Dear colleague,

An island magnetised along its hard axis stores neither of its two logic values. It can keep this null state after the clock field is removed if a fourfold anisotropy makes a well there. The seven problems below derive when the well exists, how deep it is, which stray field destroys it and how much elongation an iron island may have.

The premises are these. The magnetisation is uniform, has fixed magnitude $M$ and lies in the plane of an island of volume $V$. Its angle $\theta$ is measured from the easy axis, and its energy density at zero field is
\begin{equation}
e(\theta)=K_u\sin^2\theta+\frac{K_b}{4}\sin^2 2\theta ,\qquad K_u>0,\quad K_b>0 .
\label{energy}
\end{equation}
The null state is $\theta=\pi/2$. The direction $\theta=-\pi/2$ has the same energy and the same surroundings, so one of the two suffices. I write $y=\cos\theta$ for the component of the magnetisation direction along the easy axis; the null state has $y=0$ and the two logic states have $y=\pm1$.

\section*{Problem 1: stationary directions}

Write the energy density as a polynomial in $y$, and find every direction in which the anisotropy torque vanishes.

\textbf{Solution.} The identities $\sin^2\theta=1-y^2$ and $\sin^2 2\theta=4y^2(1-y^2)$ turn \eqref{energy} into
\begin{equation}
e=K_u+(K_b-K_u)\,y^2-K_b\,y^4 .
\label{poly}
\end{equation}
Differentiating \eqref{energy} with respect to the angle gives
\begin{equation}
\frac{de}{d\theta}=\sin 2\theta\,\bigl(K_u+K_b\cos 2\theta\bigr).
\label{torque}
\end{equation}
The first factor vanishes on the easy axis and on the hard axis. The second vanishes where $\cos 2\theta=-K_u/K_b$. Since $K_u/K_b$ is positive, this gives directions away from both axes exactly when $K_b>K_u$. With $y^2=(1+\cos 2\theta)/2$ they lie at
\begin{equation}
y_s^2=\frac{K_b-K_u}{2K_b}.
\label{saddle}
\end{equation}
There is one such direction on each side of the null state, with $y=+y_s$ and $y=-y_s$.

\section*{Problem 2: when the null state is metastable}

Show that the null state is a local energy minimum if and only if $K_b>K_u$. Include the limiting case $K_b=K_u$.

\textbf{Solution.} Subtract the null-state energy $e(\pi/2)=K_u$ from \eqref{poly}:
\begin{equation}
e-K_u=y^2\left[(K_b-K_u)-K_b\,y^2\right].
\label{local}
\end{equation}
If $K_b>K_u$, the bracket is positive for all sufficiently small $y$, so every small rotation away from $y=0$ costs energy. The null state is then a strict local minimum. If $K_b<K_u$, the bracket is negative for every $y$, and every rotation lowers the energy.

At $K_b=K_u$ the quadratic term is absent and $e-K_u=-K_b\,y^4$. This is negative for every $y\neq0$, so the limiting case is a maximum as well. The inequality is therefore strict.

The curvature confirms the sign. Differentiating \eqref{torque} once more and setting $\theta=\pi/2$ gives
\begin{equation}
\left.\frac{d^2e}{d\theta^2}\right|_{\pi/2}=2\,(K_b-K_u).
\label{curv}
\end{equation}
The easy axis has $e=0$, which lies below the null state by $K_u$. The minimum at the null state is therefore metastable, not the ground state.

\section*{Problem 3: the escape barrier}

For $K_b>K_u$, find the energy the island needs to leave the null state. Compare it with the energy needed to leave a logic state.

\textbf{Solution.} Completing the square in \eqref{local} with the help of \eqref{saddle} gives
\begin{equation}
e-K_u=\frac{(K_b-K_u)^2}{4K_b}-K_b\left(y^2-y_s^2\right)^2 .
\label{square}
\end{equation}
The second term is never positive and vanishes at $y=\pm y_s$, so the first term is the height of both maxima above the null state. A continuous in-plane rotation from $y=0$ to $y=1$ passes through $y=y_s$, and one to $y=-1$ passes through $y=-y_s$. No in-plane path avoids the maximum, and the escape barrier is
\begin{equation}
E_B=V\,\frac{(K_b-K_u)^2}{4K_b}.
\label{barrier}
\end{equation}
Seen from the easy axis, the same maximum is higher by $VK_u$:
\begin{equation}
E_{\rm easy}=E_B+VK_u=V\,\frac{(K_b+K_u)^2}{4K_b}.
\label{easy}
\end{equation}

It helps to measure the distance from the limit by a margin
\begin{equation}
m=1-\frac{K_u}{K_b},\qquad 0<m<1,\qquad E_B=\frac{K_bV}{4}\,m^2 .
\label{margin}
\end{equation}
The barrier closes quadratically as $m$ goes to zero. A small relative change of $K_u$ at fixed $K_b$ and $V$ changes it by
\begin{equation}
\frac{dE_B}{E_B}=-\,\frac{2(1-m)}{m}\,\frac{dK_u}{K_u}.
\label{sens}
\end{equation}
The factor in front grows without bound as $m\to0$, so a given small relative change of $K_u$ causes a growing relative change of the barrier as the limit is approached.

\section*{Problem 4: the stray field that removes the well}

A neighbouring island applies a uniform flux density $B\ge0$ along the direction $\theta=0$. Find the value $B_c$ at which the well of the null state disappears. Then express the zero-field barrier through $B_c$.

\textbf{Solution.} The Zeeman energy density is $-MB\cos\theta=-MBy$. Added to \eqref{poly}, it gives
\begin{equation}
g(y)=K_u+(K_b-K_u)y^2-K_by^4-MBy .
\label{zeeman}
\end{equation}
For $|y|<1$ the angle and $y$ are related one to one near the null state, so minima in the angle are minima of $g$. Stationary points satisfy
\begin{equation}
2(K_b-K_u)\,y-4K_b\,y^3=MB .
\label{stat}
\end{equation}
For positive $y$ the left side rises from zero, reaches a maximum at $y_*^2=(K_b-K_u)/(6K_b)$ and then falls. While $MB$ lies below this maximum there are two positive solutions. The smaller is a minimum of $g$ and continues the null state; the larger is the maximum that guards it. They merge when $MB$ equals the largest value of the left side, which is $\frac43(K_b-K_u)\,y_*$. Hence
\begin{equation}
B_c=\frac{4}{3\sqrt6}\,\frac{(K_b-K_u)^{3/2}}{M\sqrt{K_b}}
=\frac{4}{3\sqrt6}\,\frac{K_b}{M}\,m^{3/2}.
\label{bc}
\end{equation}
Negative $y$ offers no refuge. For $B>0$, a solution of \eqref{stat} with $y<0$ has $y^2>y_s^2$, and there $g''=2(K_b-K_u)-12K_by^2$ is negative. Such a point is a maximum. Above $B_c$ the island therefore has no minimum between the two logic states.

Eliminating $m$ between \eqref{margin} and \eqref{bc} gives
\begin{equation}
E_B=\frac{K_bV}{4}\left(\frac{3\sqrt6\,MB_c}{4K_b}\right)^{4/3}.
\label{ebbc}
\end{equation}
If you know $K_b$, $M$ and $V$, the field at which the well vanishes thus fixes the zero-field barrier, without a separate value of $K_u$.

\section*{Problem 5: from elongation to uniaxial anisotropy}

Model the island as an ellipsoid with in-plane semi-axes $a>b$ and vertical semi-axis $c$. Let $q=a/b$ be its elongation, and keep $r=\sqrt{ab}$ and $c$ fixed, so that $V=\frac{4\pi}{3}r^2c$ does not depend on $q$. Its fourfold anisotropy $K_b$ favours both in-plane axes equally. Find $K_u(q)$, and show that it increases with $q$ in the range $1<q<3+2\sqrt2$.

\textbf{Solution.} A uniformly magnetised ellipsoid has the demagnetising energy density $\frac12\mu_0M^2\sum_iN_in_i^2$, where $n_i$ are the direction cosines and
\begin{equation}
N_i=\frac{abc}{2}\int_0^\infty\frac{ds}{(a_i^2+s)\sqrt{(a^2+s)(b^2+s)(c^2+s)}} .
\label{demag}
\end{equation}
In the plane this energy is a constant plus $\frac12\mu_0M^2(N_b-N_a)\sin^2\theta$, with the easy axis along $a$. Therefore
\begin{equation}
K_u=K_d\,\Delta N,\qquad K_d=\tfrac12\mu_0M^2,\qquad \Delta N=N_b-N_a .
\label{ku}
\end{equation}
The two integrands differ through
\begin{equation}
\frac1{b^2+s}-\frac1{a^2+s}=\frac{a^2-b^2}{(a^2+s)(b^2+s)} .
\end{equation}
Now put $s=r^2x$, $\gamma=c/r$ and $\eta=\ln q$. Then $a^2=r^2e^{\eta}$ and $b^2=r^2e^{-\eta}$, and the difference becomes
\begin{equation}
\Delta N=\gamma\sinh\eta\int_0^\infty
\frac{dx}{(1+2x\cosh\eta+x^2)^{3/2}\sqrt{\gamma^2+x}} .
\label{dn}
\end{equation}
It vanishes for a circular island, $\eta=0$.

For the monotonic rise, take $\sinh\eta$ inside the integral. The logarithmic derivative of the integrand with respect to $\eta$ is
\begin{equation}
\coth\eta-\frac{3x\sinh\eta}{1+2x\cosh\eta+x^2}
\;\ge\;\coth\eta-\frac32\tanh\frac{\eta}{2},
\label{mono}
\end{equation}
where $1+x^2\ge2x$ was used. With $t=\tanh(\eta/2)$ one has $\coth\eta=(1+t^2)/(2t)$, so the right side equals $(1-2t^2)/(2t)$. It is positive for $t<1/\sqrt2$. Since $t=(q-1)/(q+1)$, this means $q<3+2\sqrt2$. In that range the integrand grows with $\eta$ at every $x$, and so does $K_u$.

If $K_u$ reaches $K_b$ at some $q_c$ inside this range, the null state is metastable for $1<q<q_c$ and is not metastable from $q_c$ up to the end of the range.

\section*{Problem 6: the barrier a logic step requires}

The null state must survive a hold time $t_h$ at temperature $T$ with an escape probability of at most $P$. Assume that escape over each of the two barriers is a memoryless process with rate $f_0\exp(-E_B/k_BT)$ and constant attempt rate $f_0$, that no field acts, and that an escaped island does not return. Find the smallest admissible margin $m$.

\textbf{Solution.} The two exits have equal barriers, so their rates add. The survival probability $S$ obeys
\begin{equation}
\frac{dS}{dt}=-2f_0e^{-\Delta}S,\qquad \Delta=\frac{E_B}{k_BT},
\end{equation}
with $S(0)=1$. The escape probability after the hold time is
\begin{equation}
1-S(t_h)=1-\exp\left(-2f_0t_h\,e^{-\Delta}\right).
\label{prob}
\end{equation}
It falls as $\Delta$ rises. Setting it equal to $P$ gives the required reduced barrier, and \eqref{margin} converts that into a margin:
\begin{equation}
\Delta_P=\ln\frac{2f_0t_h}{-\ln(1-P)},\qquad
m_P=2\sqrt{\frac{\Delta_P\,k_BT}{K_bV}} .
\label{mp}
\end{equation}
The formula applies when $\Delta_P$ is positive. A solution with $K_u>0$ exists when $m_P<1$, and the design rule is then $K_u\le(1-m_P)K_b$.

\section*{Problem 7: weakly elongated iron islands}

Apply the results to ellipsoidal Fe islands with $r=$ 50 nm and $c=$ 10 nm at 300 K. The hold time is 10 ns and the permitted escape probability is 10⁻⁶. Find the limiting elongation, a design that meets the error target, and the fate of an island whose elongation exceeds the design by 0.02.

\textbf{Solution.} The compiled spin moment of bcc Fe is 2.13 Bohr magnetons per atom (Ekholm 2018). The model takes this as the whole moment at the operating temperature and combines it with an assumed atomic density of 8.5 × 10²⁸ m$^{-3}$. This gives $M=$ 1.68 × 10⁶ A/m and $K_d=$ 1.77 × 10⁶ J/m$^3$. The fourfold constant is assumed to be $K_b=$ 5 × 10⁴ J/m$^3$, and the attempt rate is assumed to be $f_0=$ 10¹⁰ s$^{-1}$. The numbers that follow belong to this model.

\emph{The limit.} The condition $K_u=K_b$ requires $\Delta N=K_b/K_d=$ 0.0282. Solving \eqref{dn} for this value with $\gamma=c/r=$ 0.20 gives
\begin{equation}
q_c=\text{1.176} .
\end{equation}
This lies inside the range of Problem 5. An island at $q_c$ or slightly beyond it has no well at the null state.

\emph{Approaching the limit.} The volume is $V=$ 1.05 × 10⁵ nm$^3$, and $K_bV/k_BT=$ 1260. Equations \eqref{margin}, \eqref{bc} and \eqref{dn} then give the following values.

\begin{center}
\begin{tabular}{cccc}
$m$ & $q$ & $E_B/k_BT$ & $B_c$ (mT)\\
\hline
0.1 & 1.157 & 3.16 & 0.513\\
0.2 & 1.139 & 12.6 & 1.45\\
0.3 & 1.120 & 28.4 & 2.66
\end{tabular}
\end{center}

From the first line to the second the margin doubles. The barrier grows by a factor of 4, as $m^2$ demands, and the field by $2\sqrt2$, as $m^{3/2}$ demands.

\emph{The design.} Equation \eqref{mp} asks for $\Delta_P=$ 19.1, and hence for a margin $m_P=$ 0.246. The uniaxial constant may be at most 0.754 of $K_b$. Equation \eqref{dn} turns this into a largest permitted elongation
\begin{equation}
q_P=\text{1.130} .
\end{equation}
The full in-plane lengths of this island are $2a=$ 106.3 nm and $2b=$ 94.07 nm. Its barrier maxima lie 20.5 degrees on either side of the hard axis. A field of 1.98 mT along the easy axis removes its well, so the sum of the stray fields along that axis must stay below this value while the null state is held. The error target itself was computed at zero field.

\emph{An island off its design shape.} Raise the elongation to $q_P+$ 0.02 at unchanged $r$ and $c$. The result is still below $q_c$, so the null state remains metastable. Its margin, however, drops to 0.138, its reduced barrier to 6.01, and \eqref{prob} with the same attempt rate gives an escape probability of 0.388 in place of 10⁻⁶. Existence of the well and retention of the state are thus separate requirements. The first is $K_b>K_u$. The second, in this model, is
\begin{equation}
V\,\frac{(K_b-K_u)^2}{4K_b}\;\ge\;k_BT\,\ln\frac{2f_0t_h}{-\ln(1-P)},\qquad K_b>K_u ,
\end{equation}
and for your islands it must hold at the largest elongation that the patterning produces.

The step in Problem 7 from the design elongation $q_P$ to one larger by 0.02 is shown here on the curve of the reduced barrier $E_B/k_BT$ against $q$, for the Fe model with $r=$ 50 nm, $c=$ 10 nm, $T=$ 300 K and $K_b=$ 5 × 10⁴ J/m$^3$ held fixed. The barrier falls below the required $\Delta_P$ at $q_P$, but it reaches zero only at $q_c$, beyond which there is no well and the curve is drawn at zero. Between these two elongations, where the off-design island lies, the null state is metastable but misses the error target.

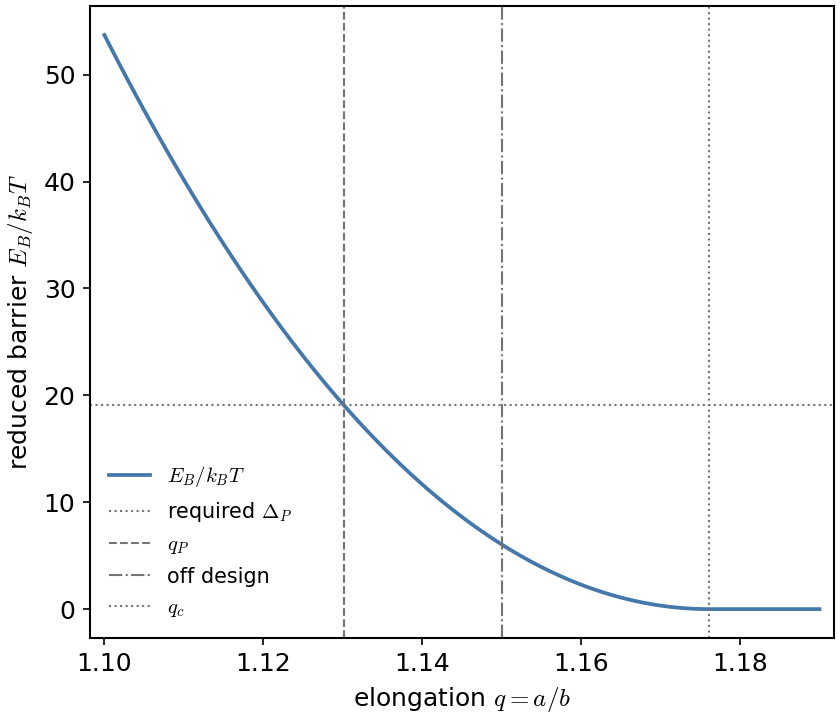

